# Peak oxide field on a rounded trench-metal protrusion

## Problem

A long metal ridge with a half-cylindrical cross-section of radius $a$ projects from a flat metal electrode into a Ga₂O₃ drift region. Ridge and electrode form one grounded conductor. An Al₂O₃ coating covers the ridge out to the radius $b$ and ends on the flat electrode. Beyond the coating, the electrode touches the semiconductor directly. Under reverse bias the semiconductor is depleted, and far from the ridge its field is normal to the electrode and has the magnitude $E_0$.

| Quantity | Value | Status |
|---|---|---|
| Metal radius $a$ | 0.2 µm | given |
| Outer oxide radius $b$ | 0.3 µm | given |
| Far field $E_0$ | 2.5 MV/cm | given |
| Relative permittivity $\varepsilon_s$ of the semiconductor | 10.2 | compiled static value for Ga₂O₃ along a* (Gopalan 2020), assumed here to hold in all directions |
| Relative permittivity $\varepsilon_{ox}$ of the coating | 9 | assumed, isotropic |
| Second coating permittivity, for comparison | 11.614 | compiled static value for corundum Al₂O₃ parallel to c (Stokey 2021), assumed here to hold in all directions |
| Design limit $E_{lim}$ for the oxide field | 4 MV/cm | assumed |
| Donor density $N_D$, for part 5 | 10¹⁶ cm⁻³ | assumed |

All results belong to this model, with its two isotropic dielectrics and its assumed parameters.

1. Neglecting space charge, derive the position and magnitude of the largest field in the oxide.
2. Evaluate that field, the voltage across the oxide at the tip of the ridge, and the largest field in the semiconductor.
3. Find the largest $E_0$ that respects the design limit. Decide whether a different coating thickness can meet the limit at the given $E_0$.
4. Find the coating permittivity that meets the limit with the given radii and the given $E_0$.
5. Calculate how much the donor charge changes the oxide field at the tip.

## Solution

### Premises and conventions

Let $y$ be the distance from the electrode plane into the semiconductor. Use polar coordinates $(r,\theta)$ about the axis of the ridge, with $\theta$ measured from the $y$ direction, so that $y=r\cos\theta$. The tip of the ridge, called the apex below, lies at $r=a$, $\theta=0$. The flat electrode lies at $\theta=\pm\pi/2$. The oxide fills $a<r<b$ and the semiconductor fills $r>b$.

Parts 1 to 4 rest on these premises:

- The problem is electrostatic, and nothing varies along the ridge.
- The ridge is isolated, and the semiconductor extends without bound on the side $y>0$.
- Both dielectrics are linear, uniform and isotropic.
- There is no free charge in the oxide, in the semiconductor or at their interface.

The metal is at potential $\phi=0$, and the semiconductor is positive with respect to it. The field $\mathbf E=-\nabla\phi$ therefore points toward the metal. The symbol $E_0$ and all peak fields denote magnitudes.

### 1. The field in the oxide

**Form of the potential.** In each dielectric the potential obeys Laplace's equation,

$$
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{1}{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .
$$

The functions $r^{\pm n}\cos n\theta$ solve it, and for odd $n$ they vanish on the flat electrode. Far from the ridge the potential must approach $E_0y=E_0r\cos\theta$, which has $n=1$. We therefore try $n=1$ in both regions:

$$
\phi_{ox}=A\left(r-\frac{a^2}{r}\right)\cos\theta,\qquad
\phi_s=E_0\left(r-\gamma\,\frac{b^2}{r}\right)\cos\theta . \tag{1}
$$

The first expression vanishes on the ridge, $r=a$. The second differs from $E_0y$ by a term that decays with distance. The unknown $A$ has the unit of a field, and the unknown $\gamma$ is a pure number.

**Matching at the interface.** Define the two ratios

$$
u=\left(\frac{a}{b}\right)^2,\qquad k=\frac{\varepsilon_{ox}}{\varepsilon_s}.
$$

At $r=b$ the potential is continuous. Because the interface carries no free charge, the normal displacement is continuous too: $\varepsilon_{ox}\,\partial_r\phi_{ox}=\varepsilon_s\,\partial_r\phi_s$. Inserting (1) and cancelling the common factors gives

$$
A(1-u)=E_0(1-\gamma),\qquad kA(1+u)=E_0(1+\gamma). \tag{2}
$$

Adding the two equations eliminates $\gamma$ and yields $A$. Either equation then yields $\gamma$:

$$
A=\frac{2E_0}{D},\qquad \gamma=\frac{k(1+u)-(1-u)}{D},\qquad D=(1-u)+k(1+u). \tag{3}
$$

The trial potential now meets every boundary and interface condition. By the uniqueness theorem of electrostatics it is the solution.

**Position of the peak.** With the abbreviation $s=a^2/r^2$, the field components in the oxide are

$$
E_r=-\frac{\partial\phi_{ox}}{\partial r}=-A(1+s)\cos\theta,\qquad
E_\theta=-\frac{1}{r}\frac{\partial\phi_{ox}}{\partial\theta}=A(1-s)\sin\theta .
$$

Their squares add up to

$$
|\mathbf E|^2=A^2\left(1+s^2+2s\cos2\theta\right). \tag{4}
$$

At each radius this is largest for $\theta=0$, where $|\mathbf E|=A(1+s)$. The variable $s$ falls from 1 at the metal to $u$ at the interface. The peak therefore lies on the metal at the apex and equals $2A$:

$$
\boxed{E_{ox,\max}=\frac{4E_0}{(1-u)+\dfrac{\varepsilon_{ox}}{\varepsilon_s}\,(1+u)}} \tag{5}
$$

For equal permittivities, $D=2$ and the peak is $2E_0$. This is also the peak on a bare ridge, since a coating with $k=1$ is electrostatically the same as the semiconductor it replaces.

**Peak in the semiconductor.** The potential $\phi_s$ has the same form as $\phi_{ox}$, so (4) applies with $A$ replaced by $E_0$ and $s$ by $\gamma b^2/r^2$. For $\gamma>0$ the largest semiconductor field lies at $r=b$, $\theta=0$:

$$
E_{s,\max}=E_0(1+\gamma)=\frac{2k(1+u)}{D}\,E_0 . \tag{6}
$$

By (3), the condition $\gamma>0$ is equivalent to $u>(1-k)/(1+k)$.

### 2. Numerical values

The two ratios are

$$
u=\left(\frac{0.2\ \mu\text{m}}{0.3\ \mu\text{m}}\right)^2=0.4444,\qquad
k=\frac{9}{10.2}=0.8824.
$$

The denominator is

$$
D=0.5556+0.8824\times 1.444=1.830.
$$

Equation (5) then gives

$$
E_{ox,\max}=\frac{4\times 2.5\ \text{MV/cm}}{1.830}=5.46\ \text{MV/cm}.
$$

**The peak oxide field is 5.46 MV/cm**, or 2.19 times the far field. It exceeds the assumed limit of 4 MV/cm.

For a flat oxide layer in the same far field, continuity of the displacement gives $E_0/k=2.83$ MV/cm, which is below the limit. The curvature of the ridge raises the oxide field by the factor $4k/D=1.93$ and so causes the violation.

**Voltage across the oxide.** The amplitude is $A=2.732$ MV/cm. Along the line $\theta=0$, equation (1) gives

$$
V_{ox}=Ab(1-u)=273.2\ \frac{\text{V}}{\mu\text{m}}\times 0.3\ \mu\text{m}\times 0.5556=45.5\ \text{V}.
$$

Dividing by the thickness $b-a=0.10$ µm gives a mean field of 4.55 MV/cm. In symbols the mean is $A(a+b)/b$, so the peak exceeds it by the factor $2b/(a+b)=1.20$. Voltage divided by thickness thus underestimates the peak on the curved metal.

**Field in the semiconductor.** Equation (3) gives $\gamma=0.393$. This is positive, so (6) applies:

$$
E_{s,\max}=1.393\times 2.5\ \text{MV/cm}=3.48\ \text{MV/cm}.
$$

The coating lowers the semiconductor peak from the bare-ridge value of 5 MV/cm to 3.48 MV/cm.

**Check at the interface.** On the oxide side of the point $r=b$, $\theta=0$, the field is $A(1+u)=3.95$ MV/cm. Multiplying by $\varepsilon_0\varepsilon_{ox}$, where $\varepsilon_0$ is the vacuum permittivity, gives a displacement of 0.0314 C/m². On the semiconductor side, $\varepsilon_0\varepsilon_sE_{s,\max}$ is 0.0314 C/m², as continuity requires.

### 3. Allowed far field and the effect of thickness

The peak is proportional to $E_0$. Setting (5) equal to the limit gives

$$
E_{0,\max}=\frac{D}{4}\,E_{lim}=\frac{1.830}{4}\times 4\ \text{MV/cm}=1.83\ \text{MV/cm}.
$$

**The far field must not exceed 1.83 MV/cm**, which is 73.2 % of the given value.

The radii enter (5) through the ratio $u$. Scaling $a$ and $b$ by the same factor therefore leaves the peak unchanged. To find the effect of the ratio, write the denominator as

$$
D=(1+k)+(k-1)\,u .
$$

It is linear in $u$, and $u$ runs from 1 for a vanishingly thin coating to 0 for a very thick one. The peak consequently varies monotonically between two limits:

$$
E_{ox,\max}\to\frac{2E_0}{k}\quad(u\to1),\qquad
E_{ox,\max}\to\frac{4E_0}{1+k}\quad(u\to0). \tag{7}
$$

The sign of $k-1$ sets the direction. For $k<1$ a thicker coating lowers the oxide peak. For $k>1$ a thicker coating raises it.

The table evaluates (5) and (6) at the given $a$ and $E_0$, with all fields in MV/cm. The condition $\gamma>0$ holds in every row. The last column uses the comparison permittivity, for which $k=1.14$.

| $b-a$ (nm) | $u$ | $E_{ox,\max}$ for $\varepsilon_{ox}=9$ | $E_{s,\max}$ for $\varepsilon_{ox}=9$ | $E_{ox,\max}$ for $\varepsilon_{ox}=11.614$ |
|---|---|---|---|---|
| 20 | 0.826 | 5.60 | 4.51 | 4.44 |
| 50 | 0.640 | 5.53 | 4.00 | 4.49 |
| 100 | 0.444 | 5.46 | 3.48 | 4.54 |
| 200 | 0.250 | 5.40 | 2.98 | 4.60 |
| 400 | 0.111 | 5.35 | 2.62 | 4.64 |

For the assumed coating, going from the first row to the last lowers the semiconductor peak by 42 % and the oxide peak by 4.5 %. Thickness thus acts more strongly on the semiconductor field than on the oxide field.

For this coating $k<1$, so the lower bound on the oxide peak is the thick-coating limit in (7), 5.31 MV/cm. For the comparison permittivity $k>1$, and the lower bound is the thin-coating limit, 4.39 MV/cm. Both bounds exceed $E_{lim}$. **With either permittivity, no coating thickness meets the limit at the given far field.**

Compared with the limit of 4 MV/cm, the oxide peak is too high along both of its curves in the figure, which plots (5) against the thickness $b-a$ at $a=0.2$ µm and $E_0=2.5$ MV/cm. A thicker coating lowers this peak slightly for $\varepsilon_{ox}=9$ and raises it slightly for $\varepsilon_{ox}=11.614$. The semiconductor peak (6), drawn for the assumed coating, falls much more over the same range.

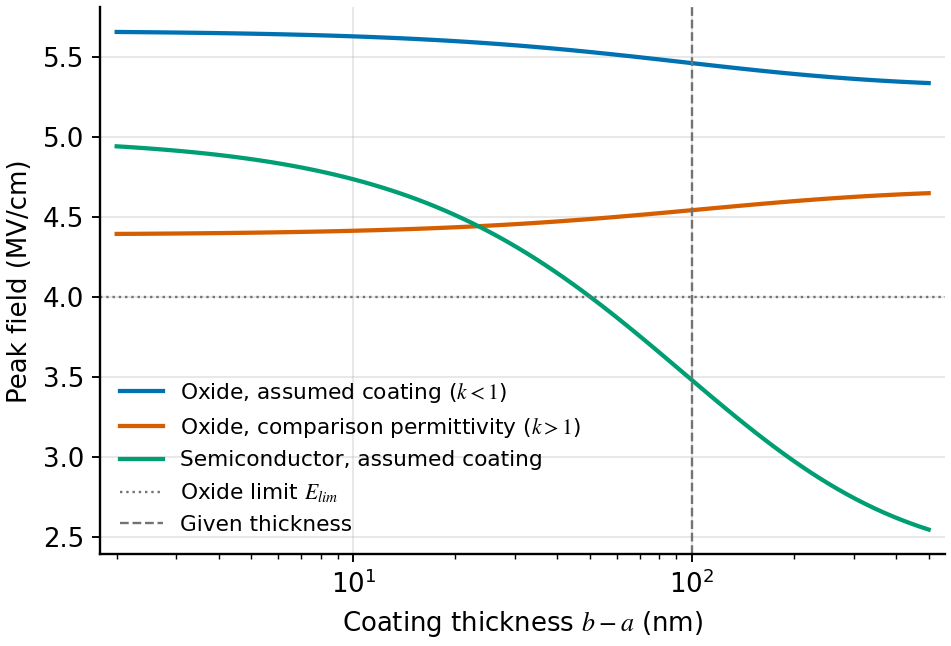

### 4. Required permittivity

The denominator $D$ grows with $k$, so a higher coating permittivity lowers the oxide peak. Solving $E_{ox,\max}\le E_{lim}$ for $k$ gives

$$
k\ge\frac{4E_0/E_{lim}-(1-u)}{1+u}
=\frac{2.500-0.5556}{1.444}=1.346.
$$

Multiplying by $\varepsilon_s$ shows that **the coating needs a relative permittivity of at least 13.7**.

This change raises the field in the semiconductor. Equation (6) can be written as

$$
E_{s,\max}=2E_0\left(1-\frac{1-u}{D}\right),
$$

which increases with $D$. At the required permittivity the semiconductor peak is 3.89 MV/cm, compared with 3.48 MV/cm for the assumed coating.

### 5. Effect of the donor charge

Now let the semiconductor carry the uniform charge density $qN_D$, where $q$ is the elementary charge, and keep the other premises. Without the ridge, Poisson's equation gives

$$
\phi=E_0y-\tfrac12\,g\,y^2,\qquad g=\frac{qN_D}{\varepsilon_0\varepsilon_s}.
$$

Here $E_0$ is the field of the flat structure at the electrode plane, and $g$ is the rate at which that field falls with depth. The disturbance caused by the ridge is again required to decay with distance.

By superposition, the term $E_0y$ produces the solution of part 1. The term $-\tfrac12gr^2\cos^2\theta$ produces an additional potential $\delta\phi$. On the interval $|\theta|\le\pi/2$, expand its angular factor in the cosines that vanish on the electrode:

$$
\cos^2\theta=\sum_{n\ \text{odd}}c_n\cos n\theta,\qquad
c_n=\frac{2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\theta\,\cos n\theta\,d\theta=\frac{8\sin(n\pi/2)}{\pi n(4-n^2)}.
$$

The additional potential in the two regions is then

$$
\delta\phi_{ox}=\sum_{n\ \text{odd}}P_n\left[\left(\frac rb\right)^n-u^n\left(\frac br\right)^n\right]\cos n\theta,
$$

$$
\delta\phi_s=\sum_{n\ \text{odd}}\left[Q_n\left(\frac br\right)^n-\tfrac12\,g\,r^2c_n\right]\cos n\theta .
$$

Each oxide term vanishes at $r=a$. Continuity of potential and normal displacement at $r=b$ requires

$$
P_n(1-u^n)=Q_n-\tfrac12gb^2c_n,\qquad knP_n(1+u^n)=-nQ_n-gb^2c_n .
$$

Eliminating $Q_n$ gives

$$
P_n=-\frac{(n+2)\,g\,b^2c_n}{2nD_n},\qquad D_n=(1-u^n)+k(1+u^n).
$$

The apex field is $\partial\phi/\partial r$ at $r=a$, $\theta=0$, and term $n$ adds $2nP_n(a/b)^n/a$ to it. Inserting $c_n$ and writing $n=2m+1$ gives the total change:

$$
\Delta E=-\frac{8gb}{\pi}\,S,\qquad S=\sum_{m=0}^{\infty}\frac{(-u)^m}{(1-4m^2)\,D_{2m+1}} . \tag{8}
$$

For the assumed donor density, $g$ is 0.177 MV/cm per µm. With the given radii and the assumed coating, $gb=0.0532$ MV/cm and $S=0.620$. Hence

$$
\Delta E=-\frac{8}{\pi}\times 0.0532\ \text{MV/cm}\times 0.620=−0.084\ \text{MV/cm}.
$$

Dividing (8) by (5) shows that the relative change is $-(2DS/\pi)\,gb/E_0$. The parameter that controls the neglect of space charge is therefore $gb/E_0$, the fraction by which the flat-structure field falls over the distance $b$. Here it is 2.1 %.

**The donor charge lowers the apex field by 1.5 %, to 5.38 MV/cm.** This value still exceeds the assumed limit of 4 MV/cm.